**Where sound can localise: Rayleigh scattering and the frequency window**

Dear colleague,

For a classical wave in a medium of uniform stiffness and fluctuating density, the disorder is multiplied by $\omega^2$, and the scattering vanishes as the frequency tends to zero. I derive below what this does in one, two and three dimensions, and then work out the localised band of a model of an aluminium bead network.

## 1. Premises and conventions

Take a scalar displacement $\psi$ with time factor $e^{-i\omega t}$ in a medium of uniform stiffness and density $\rho_0[1+\varepsilon(\mathbf r)]$, without absorption. With $k=\omega/c$ and $c$ the sound speed at density $\rho_0$,

$$\nabla^2\psi+k^2[1+\varepsilon(\mathbf r)]\psi=0 .$$

The fluctuation $\varepsilon$ is static, has zero mean and is statistically isotropic. Its correlation $B(r)=\langle\varepsilon(0)\varepsilon(\mathbf r)\rangle$ has range $a$, and $\Delta=\int B\,d^dr$ is finite and positive.

Compare this with $-\nabla^2\psi+U\psi=E\psi$. The "energy" is $E=k^2$ and the "potential" is $U=-k^2\varepsilon$. Both are tied to $\omega^2$, and the potential vanishes as $\omega\to0$.

The mean free path $l$ is defined by a coherent intensity that decays as $e^{-r/l}$. The transport mean free path $l^*$ weights each scattering event by $1-\cos\theta$.

## 2. The mean free path at low frequency

Let $G$ obey $(\nabla^2+k^2+k^2\varepsilon)G=\delta$, and let $G_0$ be its outgoing form without disorder. Then $G=G_0-k^2G_0\varepsilon G$. Iterate twice and average; the linear term vanishes. Summing repeated second-order insertions gives, in Fourier space,

$$\langle G\rangle(q)=\frac{1}{k^2-q^2-\Sigma(q)},\qquad \Sigma(\mathbf r)=k^4B(r)G_0(r).$$

For $ka\ll1$, $\operatorname{Im}G_0(r)$ is constant over the range of $B$, so $\operatorname{Im}\Sigma=k^4\Delta\operatorname{Im}G_0(0)$. Since $\operatorname{Im}G_0(q)=-\pi\delta(k^2-q^2)$,

$$-\operatorname{Im}G_0(0)=\pi\int\frac{d^dp}{(2\pi)^d}\,\delta(k^2-p^2)=\frac{\pi S_dk^{d-2}}{2(2\pi)^d},\qquad S_d=\frac{2\pi^{d/2}}{\Gamma(d/2)} .$$

The pole lies at $q^2=k^2-\Sigma$. Absorb the real shift into $k$ and write $q=k+i/(2l)$. To leading order $\operatorname{Im}q^2=k/l$, hence

$$\frac1l=\frac{\pi S_d}{2(2\pi)^d}\,\Delta\,k^{d+1}.$$

| $d$ | $1/l$ | $kl$ |
|---|---|---|
| 1 | $k^2\Delta/2$ | $2/(k\Delta)$ |
| 2 | $k^3\Delta/4$ | $4/(k^2\Delta)$ |
| 3 | $k^4\Delta/(4\pi)$ | $4\pi/(k^3\Delta)$ |

So $l\propto\omega^{-(d+1)}$ and $kl\propto\omega^{-d}$. The case $d=3$ is Rayleigh's fourth-power law. Because $ka\ll1$, the scattering is isotropic and $l^*=l$.

## 3. One dimension

Cut the line into slabs of length $s$ with $a\ll s\ll l$. Two adjacent pieces with transmissions $T_1,T_2$ and reflections $R_1,R_2$ combine as

$$T_{12}=\frac{T_1T_2}{|1-\sqrt{R_1R_2}\,e^{i\theta}|^2}.$$

Take the phase $\theta$ to be uniformly distributed; this is a premise. The function $\ln(1-z)$ is analytic for $|z|<1$ and zero at $z=0$, so its average over a circle about the origin vanishes. The denominator then contributes nothing to $\langle\ln T_{12}\rangle$, and $\langle\ln T\rangle$ is additive.

For one slab, first-order scattering gives

$$r=\frac{ik}{2}\int_0^s\varepsilon(x)e^{2ikx}dx,\qquad \langle|r|^2\rangle=\frac{k^2\Delta s}{4},$$

where $ka\ll1$ and $s\gg a$ were used. To this order $\ln T=-|r|^2$. Adding the slabs gives $\langle\ln T\rangle=-k^2\Delta L/4$ for length $L$. If the typical amplitude falls as $e^{-L/\xi}$, then $\langle\ln T\rangle=-2L/\xi$ and

$$\xi=\frac{8}{k^2\Delta}=4l\propto\omega^{-2}.$$

The wave is localised, over a length that diverges at low frequency.

## 4. Two and three dimensions

Here I use the self-consistent theory of Vollhardt and Wölfle, for waves with time-reversal symmetry. Let $N=S_dk^{d-1}/[(2\pi)^dv]$ be the number of modes per volume and angular frequency, and $D_0=vl^*/d$ the diffusivity without interference, with $v$ the wave speed. A localised state has a finite $\xi$ that solves

$$1=\frac{1}{\pi ND_0}\int_{Q<1/l^*}\frac{d^dQ}{(2\pi)^d}\,\frac{1}{Q^2+\xi^{-2}} .$$

The cutoff $1/l^*$ is part of the premise. In this section $\xi$ is the decay length of the averaged energy density. The speed $v$ cancels:

$$\frac{1}{\pi ND_0}=\frac{d\,(2\pi)^d}{\pi S_d\,k^{d-1}l^*}.$$

**Two dimensions.** The prefactor is $4/(kl^*)$ and the integral is $\ln(1+\xi^2/l^{*2})/(4\pi)$. Therefore

$$\xi=l^*\sqrt{e^{\pi kl^*}-1}.$$

A solution exists for every finite $kl^*$. At low frequency $kl^*=4/(k^2\Delta)$ is large, and

$$\xi\simeq\frac{4}{k^3\Delta}\exp\!\left(\frac{2\pi}{k^2\Delta}\right).$$

The exponent is a constant divided by $\omega^2$.

**Three dimensions.** The prefactor is $6\pi/(k^2l^*)$, and the radial integral gives

$$1=\frac{3}{\pi(kl^*)^2}\left[1-\frac{l^*}{\xi}\arctan\frac{\xi}{l^*}\right].$$

The bracket rises from 0 to 1 as $\xi/l^*$ runs from 0 to infinity. A localised solution therefore exists if and only if

$$kl^*<\kappa_c=\sqrt{3/\pi},$$

which is 0.977. This is the Ioffe–Regel criterion with the number fixed by the chosen cutoff. Since $kl=4\pi/(k^3\Delta)$ grows without bound as $\omega\to0$, low-frequency waves in three dimensions are extended.

## 5. Why weak, smooth disorder does not suffice

The Rayleigh formula taken alone would bring $kl$ below $\kappa_c$ at high enough frequency. Its premise $ka\ll1$ must be dropped before drawing that conclusion. Take $B(r)=\sigma^2e^{-r^2/a^2}$ in three dimensions, with Fourier transform $\hat B(q)=\pi^{3/2}a^3\sigma^2e^{-q^2a^2/4}$. To second order in $\varepsilon$, the scattering per volume and solid angle is $k^4\hat B(q)/(16\pi^2)$, with $q^2=2k^2(1-\cos\theta)$. Substituting $u=1-\cos\theta$,

$$\frac1{l^*}=\frac{k^4}{16\pi^2}\,2\pi\int_0^2u\,\hat B\,du=\frac{\sqrt\pi\,\sigma^2}{2a}\left[1-(1+y)e^{-y}\right],\qquad y=(ka)^2 .$$

For small $y$ the bracket is $y^2/2$, and the Rayleigh law returns with $\Delta=\pi^{3/2}a^3\sigma^2$. For large $y$ the bracket tends to 1, so $l^*$ becomes constant and $kl^*\propto\omega$. The product $kl^*$ thus grows at both ends of the spectrum.

Setting its derivative to zero gives $e^y=1+y+2y^2$. Subtract the right side from the left and divide by $y^2$: the result is $-3/2+y/6+\dots$, with positive coefficients after the first. It increases with $y$, so there is one positive root, at $ka=$ 1.79. There $kl^*$ takes its smallest value, 2.44 divided by $\sigma^2$. For $\sigma^2<1$ this lies above $\kappa_c$, and within this second-order theory no frequency is localised. A resonance offers a way to stronger scattering.

## 6. A resonant scatterer

Consider a uniform frame of density $\rho$ and scalar stiffness $\kappa=\rho c^2$, and from here on let $k=\omega/c$ refer to it. A rigid bead of mass $M$ hangs on the frame by one neck, a spring of constant $K$. The neck pulls on a patch much smaller than the wavelength. For force $F$ on the frame, bead displacement $X$ and mean patch displacement $\bar u$,

$$F=K(X-\bar u),\qquad F=M\omega^2X,\qquad \bar u=u_{\rm in}+\frac F\kappa\left(\Lambda+\frac{ik}{4\pi}\right).$$

The second relation is Newton's law for the bead. In the third, $\Lambda>0$ describes the static yielding of the patch and $ik/4\pi$ the radiation. Eliminating $X$ and $\bar u$,

$$u_{\rm in}=F\left[\frac1{M\omega^2}-\frac1K-\frac\Lambda\kappa-\frac{ik}{4\pi\kappa}\right].$$

Define $\omega_0$ by $1/(M\omega_0^2)=1/K+\Lambda/\kappa$, and $k_0=\omega_0/c$. The radiated wave is $Fe^{ikr}/(4\pi\kappa r)$, so the scattering amplitude is

$$f=\frac{1}{\dfrac{4\pi\rho}{M}\left(\dfrac1{k^2}-\dfrac1{k_0^2}\right)-ik}.$$

Let $n$ such beads per volume sit at uncorrelated positions and scatter independently, so that $1/l=4\pi n|f|^2$. The scattering is isotropic, hence $l^*=l$. I keep the frame's wavenumber $k$ and take over $ND_0=k^2l/(6\pi^2)$ from Section 4; both are premises of the model. With $x=\omega/\omega_0$,

$$kl=\frac{(1-x^2)^2}{A\mu^2x^3}+Ax^3,\qquad A=\frac{k_0^3}{4\pi n},\qquad \mu=\frac{nM}{\rho}.$$

At low frequency $kl\to1/(A\mu^2x^3)=4\pi/(k^3\Delta)$ with $\Delta=n(M/\rho)^2$. This is the Rayleigh result for randomly placed extra masses. On resonance $kl=A$.

The localised frequencies form at most one window. Differentiating,

$$\frac{d(kl)}{dx}=\frac1{x^4}\left[\frac{(x^2+3)(x^2-1)}{A\mu^2}+3Ax^6\right].$$

The bracket increases with $x$ and passes once from negative to positive. So $kl$ first falls and then rises, and the condition $kl<\kappa_c$ holds on a single interval or nowhere. If $A<\kappa_c$, the interval exists and contains the resonance. Inside it $Ax^3<\kappa_c$, which means $k^3<4\pi n\kappa_c$.

## 7. A brazed aluminium bead network near 1 MHz

For the bead metal I take the compiled room-temperature constants of Blaschke: $C_{11}=$ 106.75 GPa, $C_{12}=$ 60.41 GPa and $C_{44}=$ 28.34 GPa. The Voigt average, for randomly oriented grains under uniform strain, is

$$G_V=\frac{C_{11}-C_{12}+3C_{44}}5,$$

which gives 26.3 GPa.

The remaining inputs are assumed parameters of the model:

- metal density 2700 kg/m³;
- firmly brazed beads filling a fraction 0.45 of the volume and forming the frame;
- frame stiffness $\kappa$ equal to 0.1 of $G_V$;
- beads on a single neck filling a further fraction 0.12;
- bead diameter 0.25 mm;
- resonance frequency 1 MHz.

The frame density is the filling fraction times the metal density, so $c=\sqrt{\kappa/\rho}$ is 1470 m/s, and $k_0$ is 4.27 mm⁻¹. Dividing the single-neck fraction by the volume of one bead gives $n=$ 14.7 mm⁻³. Hence $A=$ 0.423 and $\mu=$ 0.267. Since $A<\kappa_c$, a window exists.

| Frequency (MHz) | $kl$ | State |
|---|---|---|
| 0.1 | 3.26 × 10⁴ | extended |
| 0.5 | 150 | extended |
| 1 | 0.423 | localised |
| 2 | 40.8 | extended |

Solving $kl=\kappa_c$ on either side of the resonance gives the two mobility edges of the model, 0.936 MHz and 1.06 MHz. Ultrasound between them is localised. Below the lower edge and above the upper edge $kl$ exceeds $\kappa_c$, and the waves are extended.

$kl$ is plotted on a logarithmic scale against frequency for the bead network, with $A=$ 0.423, $\mu=$ 0.267 and the resonance at 1 MHz held fixed. The curve falls steeply towards the resonance and rises again beyond it, and it lies below $\kappa_c$ only in the narrow window between the two mobility edges.

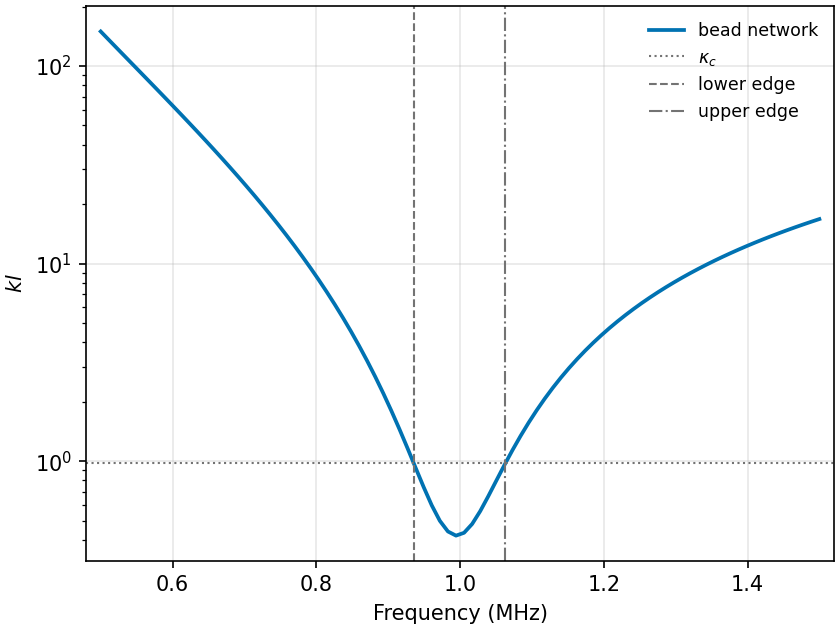

